\section*{Does the no-slip wall still hold for oxygen in a showerhead hole at 500 Pa?}

\subsection*{Question}

I am estimating the conductance of one hole in a showerhead that feeds O$_2$ into a plasma chamber. The hole has diameter $d=$ 0.8 mm and length $L=$ 10 mm. The gas and the plate are at 300 K, with $p_1=$ 550 Pa at the inlet and $p_2=$ 450 Pa at the outlet, so the mean pressure is $\bar p=(p_1+p_2)/2=$ 500 Pa.

For isothermal, laminar, compressible flow I have
\begin{equation}
Q=\frac{\pi d^4\,(p_1^2-p_2^2)}{256\,\eta L},\qquad
C_{\rm visc}=\frac{Q}{p_1-p_2}=\frac{\pi d^4\bar p}{128\,\eta L},
\label{eq:base}
\end{equation}
where $\eta$ is the viscosity and $Q$ is the throughput, pressure times volume flow rate. Comparing with the free molecular conductance of a long tube gives
\begin{equation}
C_{\rm mol}=\frac{\pi d^3\bar v}{12L},\qquad
\frac{C_{\rm visc}}{C_{\rm mol}}=\frac{3\,d\,\bar p}{32\,\eta\,\bar v},
\label{eq:ratio}
\end{equation}
with $\bar v$ the mean thermal speed.

The derivation sets the gas velocity to zero at the wall. Where exactly does that enter, and what is the first correction if the gas is allowed to slip? Can I simply add $C_{\rm mol}$ to $C_{\rm visc}$?

\subsection*{Answer}

Slip adds a constant to the conductance, independent of pressure and viscosity. For a wall that scatters molecules diffusely, the constant is $\frac{3\pi}{16}C_{\rm mol}$, so adding the whole of $C_{\rm mol}$ overstates the correction. For your hole, with the model parameters stated below, slip raises the conductance by 14.0 \%.

\paragraph{Premises that stay.} The flow is steady, laminar and axisymmetric, the gas is ideal, and the temperature is uniform. The viscosity is constant, and the pressure is uniform over each cross-section. Inertia and end effects are left out of the force balance. The one premise under examination is the velocity at the wall.

\paragraph{Where no-slip enters.} Let $a=d/2$ be the radius, $z$ the distance from the inlet, and $G=-dp/dz$ the local pressure gradient, taken positive. The pressure force on a coaxial cylinder of gas of radius $r$ balances the viscous drag on its side:
\begin{equation}
\pi r^2 G=-2\pi r\,\eta\,\frac{du}{dr}.
\label{eq:force}
\end{equation}
Integrating from $r$ to $a$ gives
\begin{equation}
u(r)=u_s+\frac{G}{4\eta}\,(a^2-r^2),
\label{eq:profile}
\end{equation}
where $u_s=u(a)$ is the gas velocity at the wall. The force balance fixes the parabola but leaves $u_s$ open. The no-slip assumption enters here, as the choice $u_s=0$.

The volume flow rate through the cross-section is
\begin{equation}
\dot V=\int_0^a 2\pi r\,u\,dr=\frac{\pi a^4G}{8\eta}+\pi a^2u_s .
\label{eq:vol}
\end{equation}
At uniform temperature the density is proportional to $p$, so mass conservation makes $Q=p\dot V$ the same at every $z$. With $u_s=0$, integrating $Q\,dz$ along the tube gives your equation \eqref{eq:base}, with $p^2$ linear in $z$. Dropping the assumption means finding $u_s$.

\paragraph{The slip velocity.} I use Maxwell's momentum balance at the wall. Its premises are a slip length much smaller than $d$, a locally flat wall, and molecules that arrive with the velocity distribution of the sheared gas, extrapolated to the wall. Let $c_n$ be the velocity component towards the wall and $c_t$ the component along the flow, both measured in the frame of the wall. To first order in the slip and the shear,
\begin{equation}
f=f_0\left[1+\frac{m u_s c_t}{k_BT}+B(c)\,c_nc_t\right],
\label{eq:f}
\end{equation}
where $f_0$ is the Maxwell distribution at rest, $m$ the molecular mass and $B(c)$ a function of speed set by the shear.

The shear stress $\tau$ is the integral of $m c_nc_tf$ over all velocities. The $B$ term contributes an integrand even in $c_n$, so the arriving molecules, those with $c_n>0$, carry half of it. The slip term cancels in the full integral but not in the half-range one. There it gives the one-way particle flux $n\bar v/4$, with $n$ the number density, times the momentum $mu_s$. The arriving molecules therefore deliver tangential momentum at the rate
\begin{equation}
\frac{\tau}{2}+\frac{1}{4}\,n m\bar v\,u_s
\label{eq:incoming}
\end{equation}
per unit area.

Let a fraction $\sigma$ of them be re-emitted diffusely, with no mean tangential momentum, and let the rest be reflected specularly, keeping theirs. The wall then retains the fraction $\sigma$ of \eqref{eq:incoming}, and this must equal the stress $\tau$:
\begin{equation}
\tau=\sigma\left(\frac{\tau}{2}+\frac{1}{4}\rho\bar v\,u_s\right)
\quad\Longrightarrow\quad
u_s=\frac{2-\sigma}{\sigma}\,\frac{2\tau}{\rho\bar v},
\label{eq:maxwell}
\end{equation}
where $\rho=nm$. At the wall $\tau=-\eta\,(du/dr)_{r=a}$, so the condition takes the form
\begin{equation}
u_s=-\zeta\left.\frac{du}{dr}\right|_{r=a},\qquad
\zeta=\frac{2-\sigma}{\sigma}\,\frac{2\eta}{\rho\bar v}
=\frac{2-\sigma}{\sigma}\,\frac{\pi\eta\bar v}{4p}.
\label{eq:zeta}
\end{equation}
The last step uses $\rho=mp/(k_BT)$ and $\bar v^2=8k_BT/(\pi m)$. The slip length $\zeta$ is inversely proportional to the local pressure, and that dependence matters when we integrate along the tube.

\paragraph{The corrected conductance.} Equation \eqref{eq:force} gives $-(du/dr)_{r=a}=aG/(2\eta)$, hence $u_s=\zeta aG/(2\eta)$. Putting this into \eqref{eq:vol},
\begin{equation}
\dot V=\frac{\pi d^4G}{128\,\eta}\left(1+\frac{8\zeta}{d}\right).
\label{eq:local}
\end{equation}
Since $\zeta p$ is constant, define a slip pressure
\begin{equation}
p_s=\frac{8\zeta p}{d}=\frac{2-\sigma}{\sigma}\,\frac{2\pi\eta\bar v}{d}.
\label{eq:ps}
\end{equation}
Then $Q=p\dot V$ becomes
\begin{equation}
Q=-\frac{\pi d^4}{128\,\eta}\,(p+p_s)\,\frac{dp}{dz}.
\label{eq:ode}
\end{equation}
Integrating from inlet to outlet and dividing by $L(p_1-p_2)$ gives
\begin{equation}
C=\frac{\pi d^4}{128\,\eta L}\,(\bar p+p_s)
=C_{\rm visc}\left(1+\frac{p_s}{\bar p}\right).
\label{eq:final}
\end{equation}
The mean pressure is replaced by $\bar p+p_s$. The distribution \eqref{eq:f} was kept to first order in the shear, so \eqref{eq:final} supplies the correction of first order in $\zeta/d$ and does not settle the second order.

\paragraph{Why you should not add all of $C_{\rm mol}$.} Multiplying out the extra term, the viscosity cancels:
\begin{equation}
C-C_{\rm visc}=\frac{2-\sigma}{\sigma}\,\frac{\pi^2d^3\bar v}{64\,L}
=\frac{2-\sigma}{\sigma}\,\frac{3\pi}{16}\,C_{\rm mol},
\label{eq:add}
\end{equation}
where $C_{\rm mol}$ is your expression \eqref{eq:ratio} for diffuse scattering. At $\sigma=1$ the coefficient is 0.589, not 1.

Nor can \eqref{eq:final} be carried down to zero pressure. It would leave $\frac{3\pi}{16}C_{\rm mol}$ for a diffuse wall, where free molecular flow gives $C_{\rm mol}$. In that limit $\zeta$ grows without bound, which breaks the premise $\zeta\ll d$.

\paragraph{Numbers for your hole.} I take a molecular mass of 32 amu and two assumed model parameters: a viscosity of 2 × 10⁻⁵ Pa\,s and a diffuse fraction $\sigma=$ 1. The results below belong to this model gas and wall.

\begin{itemize}
\item The mean thermal speed is $\bar v=$ 446 m/s.
\item The slip length at the mean pressure is $\zeta=$ 14.0 $\mu$m, so $\zeta/d=$ 0.0175.
\item The slip pressure is $p_s=$ 70.0 Pa.
\item The ratio in \eqref{eq:ratio} is $C_{\rm visc}/C_{\rm mol}=$ 4.21.
\item The no-slip conductance is 25.1 cm$^3$/s, and slip raises it to 28.7 cm$^3$/s.
\end{itemize}

The correction is $p_s/\bar p=$ 14.0 \%. Adding the whole of $C_{\rm mol}$ would have given an increase of 23.8 \%.

The wall parameter matters too. If the assumed diffuse fraction is lowered to 0.9, the factor $(2-\sigma)/\sigma$ raises the correction to 17.1 \%.

At fixed temperature and $\sigma$, the relative correction scales as $1/(\bar p\,d)$. Halving the hole diameter at the same mean pressure therefore doubles it. For your diameter and $\sigma=$ 1, it falls to 5 \% at a mean pressure of 1.40 kPa.

The increase over the no-slip conductance is plotted against the mean pressure $\bar p$, with $d=$ 0.8 mm, $T=$ 300 K and $\eta=$ 2 × 10⁻⁵ Pa\,s held fixed. It falls as $1/\bar p$ in every case, and adding the whole of $C_{\rm mol}$ overstates the slip correction throughout the range shown, for $\sigma=$ 0.9 as well as for $\sigma=$ 1.

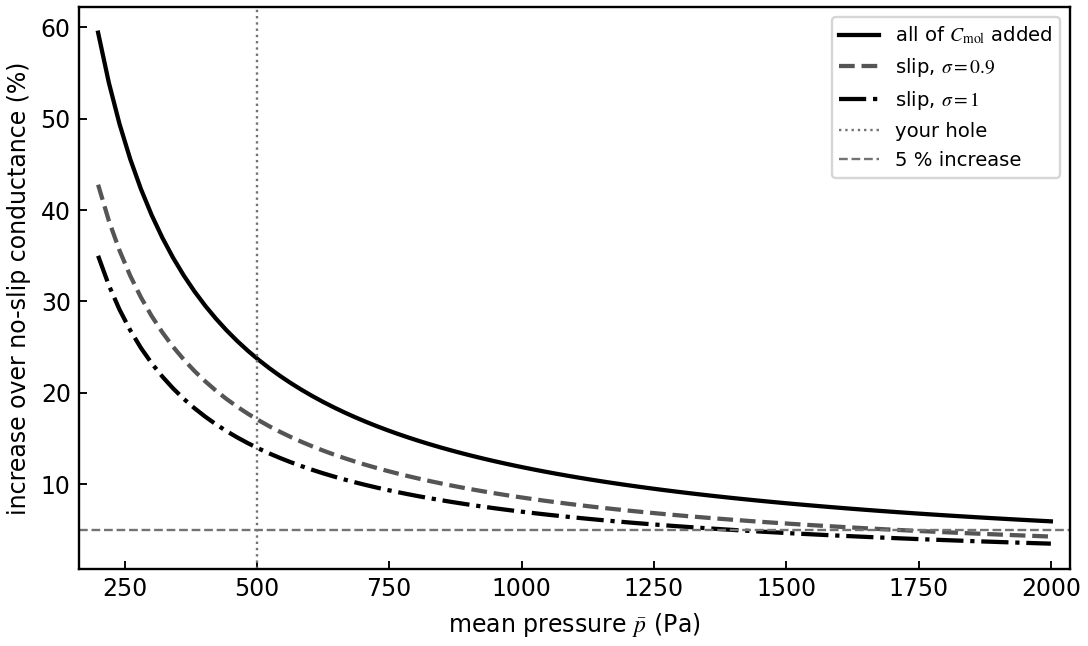

\paragraph{What happens to the pressure profile.} Equation \eqref{eq:ode} says that $(p+p_s)^2$, rather than $p^2$, is linear in $z$:
\begin{equation}
(p+p_s)^2=(p_1+p_s)^2-\left[(p_1+p_s)^2-(p_2+p_s)^2\right]\frac{z}{L}.
\label{eq:pz}
\end{equation}
Halfway along the hole, the no-slip profile lies 2.49 Pa above the mean of the end pressures. With slip the excess is 2.19 Pa. Slip brings the profile closer to a straight line, because the added conductance does not depend on pressure.

\paragraph{Could inertia compete with slip?} The solution itself provides a check. Let $A=\pi d^2/4$ and let $U=Q/(pA)$ be the mean velocity in a cross-section. The momentum flux there is $\beta\rho U^2A$, where $\beta$ is the mean of $u^2$ divided by $U^2$. For the profile \eqref{eq:profile} with slip,
\begin{equation}
\beta=1+\frac{1}{3\,(1+8\zeta/d)^2}\le\frac{4}{3},
\label{eq:beta}
\end{equation}
and $\beta$ decreases towards the outlet as $\zeta$ grows. Since $\rho U^2=mQ^2/(k_BT A^2p)$, the share of the pressure drop needed to accelerate the gas between the two ends of the developed flow is at most
\begin{equation}
\frac{4}{3}\,\frac{m}{k_BT}\left(\frac{Q}{A}\right)^2\frac{1}{p_1p_2}.
\label{eq:inertia}
\end{equation}
With $Q=C(p_1-p_2)$ from \eqref{eq:final}, this bound is 0.225 \%, less than a twentieth of the slip correction. Between these two effects, slip is the one to include first for your hole.

\paragraph{In short.} Keep your formula, but replace $\bar p$ by $\bar p+p_s$, with $p_s$ from \eqref{eq:ps}. Equivalently, add $\frac{3\pi}{16}C_{\rm mol}$ for a diffuse wall. Both forms rest on the premises listed at the start and on a slip length much smaller than the diameter.